Appendix A. Euler's construction for intersecting rotation axes

A.1 Premises and conventions

Space is three-dimensional and Euclidean, with right-handed Cartesian coordinates. All axes pass through a common origin, and the direction of an axis is given by a unit vector. Rotations are active: they move vectors and leave the coordinate frame fixed. A positive angle is counterclockwise for an observer who looks from the tip of the axis vector towards the origin. In a product of rotations the right-hand factor acts first.

The rotation R(n, θ) by the angle θ about the unit vector n keeps the component of a vector v along n and turns the perpendicular component through θ. This is Rodrigues' formula,

R(n, θ)v = v cos θ + (n × v) sin θ + n (n·v)(1 − cos θ).   (1)

It shows that R(n, θ) has period 2π in θ and that its inverse is R(n, −θ) = R(−n, θ). In an orthonormal basis that contains n the diagonal elements are 1, cos θ and cos θ. The trace does not depend on the basis, so

tr R(n, θ) = 1 + 2 cos θ = 4 cos²(θ/2) − 1.   (2)

The angle between two unit vectors A and B is written (AB) and lies between 0 and π, with cos(AB) = A·B. Three linearly independent unit vectors A, B, C, joined by the shorter great-circle arcs, form a spherical triangle with sides (AB), (BC) and (CA). The triangle is called right-handed if (A × B)·C > 0.

Three premises are used.

P1. Two rotations R₁ = R(A, α) and R₂ = R(B, β) are given, with 0 < α < 2π and 0 < β < 2π. Their axes are distinct, so that 0 < (AB) < π.

P2. From Section A.6 on, the rotations belong to a finite group of rotations about the origin.

P3. In Section A.7 the rotations map onto itself a lattice, the set of all integer combinations of three linearly independent vectors.

A.2 Rotations as unit quaternions

A quaternion is a pair (s, u) of a scalar and a vector. Hamilton's product is

(s, u)(t, v) = (st − u·v, s v + t u + u × v).   (3)

This product is associative, and the norm √(s² + u·u) of a product is the product of the norms. The conjugate of Q = (s, u) is Q* = (s, −u), and conjugation reverses the order of the factors in a product. For a quaternion of unit norm, QQ* = Q*Q = 1, where a real number s stands for (s, 0).

Let Q = (s, u) have unit norm and let v be any vector. By (3),

Q(0, v) = (−u·v, s v + u × v).

Multiplication on the right by Q* gives the scalar part −s u·v + (s v + u × v)·u = 0 and the vector part

(u·v)u + s(s v + u × v) − (s v + u × v) × u.

With v × u = −u × v and (u × v) × u = (u·u)v − (u·v)u, this becomes

Q(0, v)Q* = (0, (s² − u·u)v + 2s u × v + 2(u·v)u).   (4)

Now choose

Q(n, θ) = (cos(θ/2), n sin(θ/2)).   (5)

Then s² − u·u = cos θ, 2s u = n sin θ and 2(u·v)u = n(n·v)(1 − cos θ). The vector in (4) is therefore R(n, θ)v as given by (1), and the quaternion (5) represents that rotation.

Two properties follow. First, (4) is quadratic in Q, so Q and −Q represent the same rotation. Second, for unit quaternions Q₁ and Q₂, associativity gives

Q₁[Q₂(0, v)Q₂*]Q₁* = (Q₁Q₂)(0, v)(Q₁Q₂)*,

so the product Q₁Q₂ represents the product of the two rotations in the same order.

A.3 The third axis and Euler's formula

Write a = α/2 and b = β/2 for the half-angles. By P1 both lie strictly between 0 and π, so sin a and sin b are positive. The quaternions of R₁ and R₂ are Q₁ = (cos a, A sin a) and Q₂ = (cos b, B sin b). By (3) their product is Q₁Q₂ = (w, V), with

w = cos a cos b − sin a sin b cos(AB),   (6)

V = A sin a cos b + B cos a sin b + (A × B) sin a sin b.   (7)

The vector A × B is perpendicular to A and B and has length sin(AB), so

(A × B)·V = sin a sin b sin²(AB) > 0.   (8)

Hence V is not zero. The product has unit norm, w² + V·V = 1, and so |w| < 1. There is consequently one angle c strictly between 0 and π, and one unit vector C, such that

w = −cos c,   V = C sin c.   (9)

The minus sign in (9) is a convention, chosen so that the three axes enter on an equal footing. Define γ = 2c, R₃ = R(C, γ) and Q₃ = (cos c, C sin c). Then (9) reads Q₁Q₂ = −Q₃*, and multiplication on the right by Q₃ gives

Q₁Q₂Q₃ = −1.   (10)

The quaternion −1 represents the identity rotation I. Therefore

R(A, α) R(B, β) R(C, γ) = I.   (11)

Equivalently, the rotation by β about B followed by the rotation by α about A is the rotation by γ about −C. By (8) and (9), (A × B)·C is positive, so A, B and C form a right-handed spherical triangle.

Putting w = −cos c into (6) and solving for cos(AB) gives Euler's formula,

cos(AB) = [cos(γ/2) + cos(α/2) cos(β/2)] / [sin(α/2) sin(β/2)].   (12)

Multiplying (10) by Q₁* on the left and by Q₁ on the right gives Q₂Q₃Q₁ = −1. The same step with Q₂ gives Q₃Q₁Q₂ = −1. Every consequence of (10) thus survives a cyclic permutation of the pairs (A, α), (B, β), (C, γ). In particular,

cos(BC) = [cos(α/2) + cos(β/2) cos(γ/2)] / [sin(β/2) sin(γ/2)],   (13)

cos(CA) = [cos(β/2) + cos(γ/2) cos(α/2)] / [sin(γ/2) sin(α/2)].   (14)

The three rotation angles therefore fix all three angles between the axes.

The sign of cos(γ/2) in (12) belongs to the convention (9). Suppose that R₁R₂ is merely required to be a rotation by γ about some direction. By (2) its trace is 4w² − 1, so the requirement is w = ±cos(γ/2), and

cos(AB) = [cos(α/2) cos(β/2) ± cos(γ/2)] / [sin(α/2) sin(β/2)].   (15)

The upper sign is (12). The lower sign is (12) with γ replaced by 2π − γ, which corresponds to the identity R(C, γ) = R(−C, 2π − γ). Formula (12), with γ allowed to range from 0 to 2π, thus covers both cases.

A.4 The spherical triangle

The interior angle of the triangle ABC at A is the angle between the tangents to the arcs AB and AC. An orthonormal basis of the plane tangent to the unit sphere at A is

e₁ = [B − A cos(AB)] / sin(AB),   e₂ = A × e₁ = (A × B) / sin(AB).

The vector e₁ points along the arc towards B, and B·e₁ = sin(AB). Taking scalar products of (7) with e₁ and e₂, and using V = C sin c, gives

C·e₁ = cos a sin b sin(AB) / sin c,
C·e₂ = sin a sin b sin(AB) / sin c.   (16)

The common factor sin b sin(AB)/sin c is positive. The arc from A to C therefore leaves A in the direction e₁ cos a + e₂ sin a, and the interior angle at A is a = α/2. By cyclic permutation the interior angles at B and C are β/2 and γ/2.

This is Euler's construction. Join A and B by a great-circle arc. On the side towards which A × B points, draw an arc from A at the angle α/2 to AB and an arc from B at the angle β/2 to BA. The two arcs meet at C, and the interior angle there is γ/2. Equations (12) to (14) are the law of cosines for the angles of this triangle.

The converse also holds. Take any right-handed spherical triangle ABC with interior angles a, b, c, and apply Section A.3 to R(A, 2a) and R(B, 2b). The resulting third vertex lies on the great circle through A and C and on the great circle through B and C, on the same side of AB as C. Two distinct great circles meet in one pair of opposite points, of which one lies on that side. The third vertex is therefore C, and its rotation angle is 2c. Thus, for every right-handed spherical triangle, the rotations about the vertices by twice the interior angles satisfy (11).

A.5 When three rotation angles are compatible

Let α, β and γ now be prescribed. Distinct axes A and B that satisfy (12) exist if and only if the right side of (12) has modulus less than 1. When they exist, (6) and (9) return the prescribed γ and supply C. The condition is D > 0, where

D = sin²a sin²b − (cos c + cos a cos b)².

Factoring this difference of squares and using the addition theorem for the cosine gives

D = −[cos(a + b) + cos c][cos(a − b) + cos c].

Each bracket is a sum of two cosines and can be written as a product. With σ = (a + b + c)/2,

D = −4 cos σ cos(σ − a) cos(σ − b) cos(σ − c).   (17)

Suppose that none of the three rotation angles exceeds π, so that a, b and c are positive and at most π/2. Then σ − a = (b + c − a)/2 lies strictly between −π/4 and π/2, and its cosine is positive. The same holds for σ − b and σ − c. The sign of D is then that of −cos σ. Since 0 < σ ≤ 3π/4, D is positive if and only if σ > π/2, that is,

α/2 + β/2 + γ/2 > π.   (18)

Call three rotations that satisfy (10) an elementary triple pqr if their angles are α = 2π/p, β = 2π/q and γ = 2π/r, with integers p, q, r ≥ 2. These angles do not exceed π, so by (18) an elementary triple exists if and only if

1/p + 1/q + 1/r > 1.   (19)

Condition (19) is symmetric in p, q and r, and a permutation of these integers merely permutes the three angles (12) to (14). It therefore suffices to take p ≤ q ≤ r.

If p ≥ 3, the sum in (19) is at most 1. Hence p = 2, and the condition becomes 1/q + 1/r > 1/2. For q = 2 it holds for every r. For q = 3 it requires r < 6. For q ≥ 4 the sum 1/q + 1/r is at most 1/2, and there is no solution. The complete list is

22r (r = 2, 3, 4, …),   233,   234,   235.   (20)

For 236, 244 and 333 the sum in (19) equals 1. Then σ = π/2, D = 0 and |cos(AB)| = 1, so the axes coincide, contrary to P1.

How do the three axes come to coincide as the limit of (19) is approached? The plot shows the angles (12) to (14) for p = 2 and q = 3, with r = 2π/γ treated as a continuous variable and the triples 233, 234 and 235 marked. All three angles decrease as r grows and fall steeply to zero as r approaches 6, where the spherical triangle shrinks to a point.

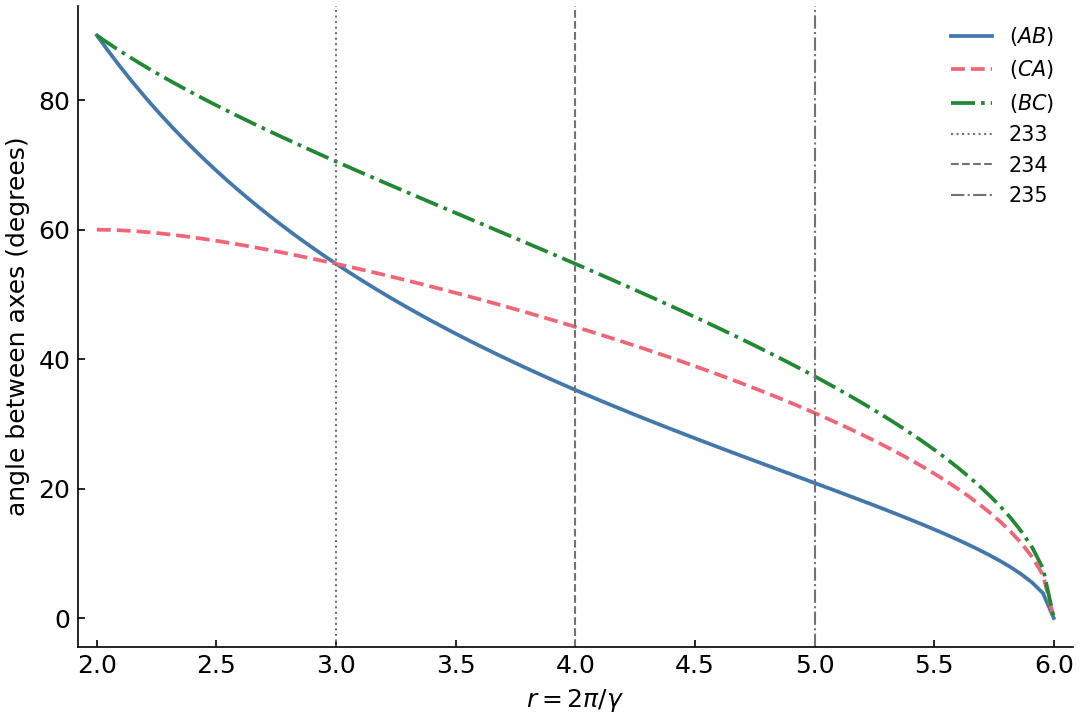

A.6 Every finite group with several axes contains an elementary triple

Let G be a finite group of rotations, as in P2. Among its rotations about a given axis, take the one with the smallest positive angle. Every other angle about that axis, and 2π itself, is a whole multiple of this angle, since otherwise the remainder after division would be a smaller positive angle of a rotation in G. The smallest angle is thus 2π/n for an integer n, called the order of the axis. The two points at which an axis of order n ≥ 2 meets the unit sphere are called poles of G.

Let A and B be poles on distinct axes of orders p and q, and take α = 2π/p and β = 2π/q. By (11), R₃ is the inverse of R₁R₂ and so belongs to G. It is not the identity, so C is a pole. If its order is r, then

γ = 2πk/r,   with k an integer and 1 ≤ k ≤ r − 1.   (21)

The integer k can exceed 1. For the fourfold axes A = (0, 0, 1) and B = (1, 0, 0) of a cube, (6) and (7) give w = 1/2 and V = (1, 1, 1)/2. Then C = (1, 1, 1)/√3 is a threefold axis and γ = 4π/3, so that k = 2.

To obtain k = 1, let G have at least two axes, and choose for A and B two distinct poles whose separation (AB) is smallest. Such a pair exists because the poles are finite in number. Any two distinct axes have a pair of poles at most π/2 apart, so (AB) ≤ π/2 and P1 is satisfied.

Suppose that k ≥ 2 for this pair. The interior angle at C is πk/r, which is larger than π/r. The arc that leaves C into the triangle at the angle π/r to the side CA therefore meets the opposite side at a point B′ strictly between A and B. The triangle CAB′ is right-handed, because A × B′ is a positive multiple of A × B. Its interior angles are π/r at C, π/p at A and some angle b′ between 0 and π at B′. By the converse proved in Section A.4,

R(C, 2π/r) R(A, 2π/p) R(B′, 2b′) = I.

The first two factors belong to G, and hence so does the third, which is not the identity. Then B′ is a pole nearer to A than B is, in contradiction with the choice of A and B. It follows that k = 1.

Every finite rotation group with more than one axis therefore contains an elementary triple. The orders of its three axes appear in the list (20), and the angles between them are given by (12) to (14).

A.7 The crystallographic solutions

Under P3 a rotation sends each of the three basis vectors of the lattice to a lattice vector of the same length. There are finitely many such vectors, and the images of the basis determine the rotation. The rotations that preserve a lattice thus form a finite group, and Section A.6 applies.

In the lattice basis the matrix of such a rotation has integer elements, so its trace is an integer. By (2), 2 cos θ is then one of −2, −1, 0, 1 and 2. For θ = 2π/n with n ≥ 2 this leaves n = 2, 3, 4 and 6. Removing from (20) the triples that contain any other order leaves six:

222,   223,   224,   226,   233,   234.   (22)

Each of the six occurs in a lattice. For 22r take

A = (1, 0, 0),   B = (cos(π/r), sin(π/r), 0),   C = (0, 0, 1).

These vectors form a right-handed triangle with interior angles π/2, π/2 and π/r, so (11) holds. Take a square net in the xy plane for r = 2 or 4 and an equilateral triangular net for r = 3 or 6, with a shortest net vector along x, and repeat the net at equal intervals along z. The resulting lattice is preserved by R₁, which sends (x, y, z) to (x, −y, −z), and by R₃. By (11) it is preserved by R₂ as well.

For 233 take A, B and C along (0, 0, 1), (1, −1, 1) and (1, 1, 1). By (1), the rotations R₁, R₂ and R₃ send (x, y, z) to (−x, −y, z), (−y, −z, x) and (z, x, y), respectively. For 234 take the axes along (1, 0, 1), (1, 1, 1) and (0, 0, 1). The images are then (z, −y, x), (z, x, y) and (−y, x, z). In both cases the triangle is right-handed, R₁R₂R₃ = I, and each rotation preserves the simple cubic lattice of points with integer coordinates.

Since p = 2 throughout (20), cos(α/2) = 0 and sin(α/2) = 1. Equations (12) to (14) reduce to

cos(AB) = cos(π/r) / sin(π/q),
cos(CA) = cos(π/q) / sin(π/r),
cos(BC) = cot(π/q) cot(π/r).   (23)

With A the twofold axis, B the axis of order q and C the axis of order r, the angles in degrees are as follows.

pqr     (AB)      (CA)      (BC)
222     90.00     90.00     90.00
223     60.00     90.00     90.00
224     45.00     90.00     90.00
226     30.00     90.00     90.00
233     54.74     54.74     70.53
234     35.26     45.00     54.74

In the triple 234, written 432 in descending order, the fourfold axis thus lies at 45.00° to the twofold axis and at 54.74° to the threefold axis. The twofold and threefold axes are 35.26° apart.

A.8 Numerical illustration: the icosahedral B₁₂ unit

The B₁₂ unit is modelled as twelve identical boron atoms, assumed to sit at the vertices of a regular icosahedron. Let τ = (1 + √5)/2, so that τ² = τ + 1 and 1/τ = τ − 1. In units of half the edge length the atoms are at

(0, ±1, ±τ),   (±τ, 0, ±1),   (±1, ±τ, 0),

with all combinations of signs. The angles between the axes do not depend on the edge length.

Take the triple p = 2, q = 3, r = 5 from (20). With y = cos(π/5), the identity cos(3π/5) = −cos(2π/5) becomes (y + 1)(4y² − 2y − 1) = 0. Its positive root gives cos(π/5) = τ/2, and hence sin(π/5) = √(1 + τ²)/(2τ). Equations (23) then yield the following.

Twofold to threefold axis:
cos(AB) = τ/√3 = 0.93417,   (AB) = 20.91°.

Twofold to fivefold axis:
cos(CA) = τ/√(1 + τ²) = 0.85065,   (CA) = 31.72°.

Threefold to fivefold axis:
cos(BC) = τ²/√(3(1 + τ²)) = 0.79465,   (BC) = 37.38°.

The atomic positions give the same angles. The atoms at (0, 1, τ), (0, −1, τ) and (τ, 0, 1) are at distance 2 from one another and form a face. Let A point to the midpoint of the edge between the first two, B to the centre of the face and C to the first atom:

A = (0, 0, 1),   B = (1/τ, 0, τ)/√3,   C = (0, 1, τ)/√(1 + τ²).

Their scalar products are the three cosines above.

The rotation R₁ = R(A, π) reverses the signs of x and y and so permutes the atoms. By (1), the matrix of R₂ = R(B, 2π/3) has the rows

(−1/τ, −τ, 1)/2,   (τ, −1, −1/τ)/2,   (1, 1/τ, τ)/2.

It moves six of the atoms in the two cycles

(0, 1, τ) → (0, −1, τ) → (τ, 0, 1) → (0, 1, τ),
(−τ, 0, 1) → (1, −τ, 0) → (1, τ, 0) → (−τ, 0, 1),

and it moves the six opposite atoms correspondingly. Both rotations are thus symmetry operations of the unit. For a = π/2 and b = π/3, equations (6) and (7) give

w = −τ/2,   V = A/2 + (√3/2) A × B = (0, 1, τ)/(2τ).

By (9), cos(γ/2) = τ/2, so γ = 72°, and the third axis passes through the atom at (0, 1, τ). The twofold and threefold rotations therefore generate the fivefold rotation about that atom.

By Girard's theorem the triangle ABC has the area π/2 + π/3 + π/5 − π = π/30 on the unit sphere. The area of the sphere is 120 times as large, in agreement with the division of each of the 20 faces into six congruent triangles by its medians.

Finally, by (2) and (6), a twofold and a threefold rotation have a product with the trace

tr(R₁R₂) = 3 cos²(AB) − 1.

For two distinct axes that preserve a lattice this trace is an integer less than 2, so cos²(AB) is 0, 1/3 or 2/3. The smaller angle between such axes is accordingly 90.00°, 54.74° or 35.26°. In the B₁₂ unit the angle 20.91° gives the trace τ = 1.6180, which is not an integer. Although the orders 2 and 3 are each compatible with a lattice, no lattice is preserved by both of these rotations, and they cannot both be symmetry operations of a periodic crystal that contains the unit.